# The intermediate point of TR-BDF2

**Student:** A TR-BDF2 step of length $\Delta t$ takes a trapezoidal stage to $t_n+\gamma\Delta t$ and a BDF2 stage to $t_n+\Delta t$. I'm told to use $\gamma=2-\sqrt2$. Why not the midpoint?

**Lecturer:** Because $2-\sqrt2\approx$ 0.5858 does two jobs: it gives both stages the same Newton matrix, and it minimises the local error constant. Let's fix the setting first. In a p-i-n diode, let $y$ hold the nodal carrier densities. Assume that the discretised Poisson equation determines the potential uniquely from $y$ and the prescribed terminal condition. Eliminating the potential leaves $y'=f(t,y)$, with Jacobian $J=\partial f/\partial y$. For $0<\gamma<1$ the stages are

$$y_\gamma=y_n+a\Delta t\,(f_n+f_\gamma),\qquad a=\frac{\gamma}{2},$$

$$y_{n+1}=\alpha y_\gamma+\beta y_n+b\Delta t\,f_{n+1}.$$

BDF2 must be exact for $1$, $t$ and $t^2$. With $t_n=0$ and $\Delta t=1$ this means

$$\alpha+\beta=1,\qquad \alpha\gamma+b=1,\qquad \alpha\gamma^2+2b=1.$$

Eliminating $b$ gives $\alpha\gamma(2-\gamma)=1$, hence

$$\alpha=\frac{1}{\gamma(2-\gamma)},\qquad \beta=-\frac{(1-\gamma)^2}{\gamma(2-\gamma)},\qquad b=\frac{1-\gamma}{2-\gamma}.$$

**Student:** And the Newton matrices?

**Lecturer:** They are $I-a\Delta tJ$ and $I-b\Delta tJ$. Take the same $J$ in both, not a multiple of $I$. If the first matrix is $\kappa$ times the second, then $(1-\kappa)I=(a-\kappa b)\Delta tJ$. Both sides must vanish, so $\kappa=1$ and $a=b$:

$$\frac{\gamma}{2}=\frac{1-\gamma}{2-\gamma}\quad\Longleftrightarrow\quad\gamma^2-4\gamma+2=0.$$

The root in $(0,1)$ is $\gamma=2-\sqrt2$. With $J$ frozen over the step, one factorisation serves both stages. Multiplying a stage equation by a nonzero constant turns equal matrices into proportional ones.

**Student:** That's a saving in linear algebra. Why should accuracy care?

## First derivation: Taylor expansion in time

**Lecturer:** Start from an exact value, $y_n=y(t_n)$, and define every error as exact minus computed. Put the exact solution into the trapezoidal formula. The terms through $\Delta t^2$ cancel, and the cubic term leaves the defect

$$\gamma^3\left(\frac16-\frac14\right)\Delta t^3y'''=-\frac{\gamma^3}{12}\Delta t^3y'''.$$

**Student:** A defect isn't an error. The stage is implicit, and $f$ may be nonlinear.

**Lecturer:** Subtract the computed stage from the exact relation:

$$e_\gamma=a\Delta t\,[f(t_\gamma,y(t_\gamma))-f(t_\gamma,y_\gamma)]-\frac{\gamma^3}{12}\Delta t^3y'''+O(\Delta t^4).$$

For Lipschitz $f$ the bracket is $O(e_\gamma)$. So $e_\gamma=O(\Delta t^3)$, and the implicit term contributes $O(\Delta t^4)$. The leading error equals the leading defect.

For the BDF2 defect, insert the cubic Taylor term $t^3/6$, again with $\Delta t=1$:

$$\frac16-\frac{\alpha\gamma^3}{6}-\frac b2=\frac{(2-\gamma)-\gamma^2-3(1-\gamma)}{6(2-\gamma)}=-\frac{(1-\gamma)^2}{6(2-\gamma)}.$$

The second stage also passes on $\alpha e_\gamma$, and its implicit term is again of higher order. Adding the two parts,

$$e_{n+1}=-K\Delta t^3y'''+O(\Delta t^4),$$

$$K(\gamma)=\frac{\gamma^2+2(1-\gamma)^2}{12(2-\gamma)}=\frac{3\gamma^2-4\gamma+2}{12(2-\gamma)}.$$

The first form shows $K>0$, so minimising $K$ minimises the magnitude of the signed constant $-K$.

**Student:** Now differentiate?

**Lecturer:** Yes:

$$K'(\gamma)=-\frac{\gamma^2-4\gamma+2}{4(2-\gamma)^2}.$$

The numerator polynomial is the one from the Newton matrices. It is positive below $2-\sqrt2$ and negative between there and 1. Thus $K$ falls and then rises, and the minimum over $(0,1)$ is at $\gamma=2-\sqrt2$:

$$K_{\min}=\frac{12-8\sqrt2}{12\sqrt2}=\frac1{\sqrt2}-\frac23\approx 0.04044.$$

**Student:** And second order?

**Lecturer:** With bounded derivatives of $f$, one step amplifies an existing error by at most $1+O(\Delta t)$. Over a fixed time there are $O(1/\Delta t)$ steps, each adding $O(\Delta t^3)$. The accumulated error is $O(\Delta t^2)$.

**Student:** The same polynomial appearing twice still looks like an accident.

## Second derivation: poles and an inequality

**Lecturer:** Then forget the Taylor defects. Apply the method to $y'=\lambda y$ with $z=\lambda\Delta t$. The stages give $y_{n+1}=R(z)y_n$, where

$$R(z)=\frac{\alpha(1+az)+\beta(1-az)}{(1-az)(1-bz)}.$$

Set $s=a+b$ and $p=ab$. The numerator is $1+a(\alpha-\beta)z$, and substitution gives

$$a(\alpha-\beta)=\frac{\gamma^2-2\gamma+2}{2(2-\gamma)}=1-s.$$

Therefore

$$R(z)=\frac{1+(1-s)z}{1-sz+pz^2}.$$

The poles are at $1/a$ and $1/b$. Their coefficients obey a constraint:

$$(1-a)(1-b)=\frac{2-\gamma}{2}\cdot\frac{1}{2-\gamma}=\frac12,\qquad\text{so}\qquad p=s-\frac12.$$

Multiply $e^z-R(z)$ by the denominator and expand. The constant and linear terms cancel. The quadratic coefficient is $1/2-s+p=0$. The cubic one is $1/6-s/2+p=s/2-1/3$. The denominator is 1 at $z=0$, so

$$e^z-R(z)=-Kz^3+O(z^4),\qquad K=\frac13-\frac s2.$$

**Student:** So a small $K$ wants a large $a+b$.

**Lecturer:** Under a fixed product. Write $u=1-a$ and $v=1-b$, both positive, with $uv=1/2$. The inequality of arithmetic and geometric means gives

$$K=\frac{u+v}{2}-\frac23\;\ge\;\sqrt{uv}-\frac23=\frac1{\sqrt2}-\frac23>0.$$

Equality holds exactly when $u=v$, that is, when $a=b$. Then $(2-\gamma)^2=2$, and $\gamma=2-\sqrt2$. There's your accident explained: the error constant is smallest when the two poles merge, and merged poles mean equal Newton matrices.

The plot below shows $a$, $b$ and the error constant $K$ against $\gamma$, with $K$ multiplied by ten to bring it to the scale of the other two. The two marked points lie at $\gamma=2-\sqrt2$: the curves of $a$ and $b$ cross there, directly below the minimum of $10K$.

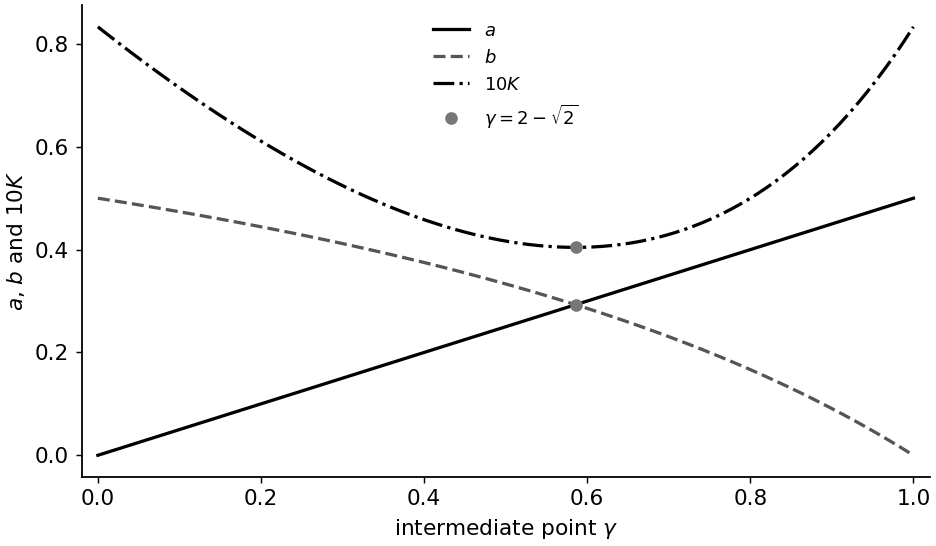

**Student:** Does merging them also buy L-stability?

**Lecturer:** No, every $\gamma$ in $(0,1)$ has it. On the imaginary axis, $z=i\omega$, the squared modulus of the denominator minus that of the numerator is

$$(1-p\omega^2)^2+s^2\omega^2-1-(1-s)^2\omega^2=(2s-2p-1)\omega^2+p^2\omega^4=p^2\omega^4\ge0.$$

Hence $|R(i\omega)|\le1$. Both poles are positive and $R\to0$ as $|z|\to\infty$, so the maximum modulus principle gives $|R|\le1$ throughout the left half-plane. That is A-stability; with the zero limit at infinity it is L-stability.

## A turn-off step

**Student:** Show me a diode, not $\lambda$.

**Lecturer:** Take a charge-control model of the p-i-n diode while its stored charge $Q$ is positive:

$$Q'=I_F-kt-\frac Q\tau,\qquad Q(0)=I_F\tau.$$

The forward current is $I_F=$ 10 A, the ramp that starts reverse recovery is $k=$ 10⁸ A/s, and the step is $\Delta t=$ 50 ns. The lifetime $\tau=$ 1000 ns is assumed. The exact charge is

$$Q(t)=\tau(I_F-kt)+k\tau^2(1-e^{-t/\tau}),$$

so $Q'''(0^+)=k/\tau$. The computed charge after one step exceeds the exact one by $K\Delta t^3k/\tau$ to leading order. Carrying out both stages gives the full excess:

| $\gamma$ | $a$ | $b$ | $K$ | Excess charge (C) |
|---|---:|---:|---:|---:|
| 1/4 | 0.125 | 0.429 | 0.05655 | 6.73 × 10⁻¹⁰ |
| 1/2 | 0.250 | 0.333 | 0.04167 | 4.98 × 10⁻¹⁰ |
| $2-\sqrt2$ | 0.293 | 0.293 | 0.04044 | 4.83 × 10⁻¹⁰ |
| 3/4 | 0.375 | 0.200 | 0.04583 | 5.47 × 10⁻¹⁰ |

At $\gamma=2-\sqrt2$ the leading term predicts 5.06 × 10⁻¹⁰ C. Among the four points, this one has the smallest full excess.

**Student:** But this model has one unknown. Its Newton "matrices" are numbers, so they're proportional for any $\gamma$.

**Lecturer:** Correct. The scalar model tests the error constant. The matrix condition selects $\gamma$ when $J$ isn't a multiple of the identity.

**Student:** And a nonlinear loss?

**Lecturer:** Try the dimensionless equation $y'=-y^2$, $y(0)=1$. Its solution is $1/(1+t)$, so $y'''(0)=$ −6, and the first derivation predicts a leading error of $-Ky'''(0)\Delta t^3$. Solving the two quadratic stage equations and expanding gives that coefficient.

## What each route assumes

**Student:** So which proof should I trust for my device?

**Lecturer:** Match the premises to the claim.

- **Taylor route:** $f$ is Lipschitz and smooth enough for the expansions within each step, the stage equations are solved exactly on the branch that tends to $y_n$ as $\Delta t\to0$, and $\Delta t\to0$ at fixed $f$. It covers nonlinear and time-dependent $f$. It gives the order and $K$, but no stability statement for large $|z|$.
- **Pole route:** the equation is $y'=\lambda y$ with constant $\lambda$, and the stages are solved exactly.  It gives $K$ for small $|z|$ and L-stability, but by itself no error constant for nonlinear $f$.

Both compare values of $\gamma$ in $(0,1)$ at the same full step $\Delta t$. The equality of the Newton matrices further assumes the same $J$ in both stages.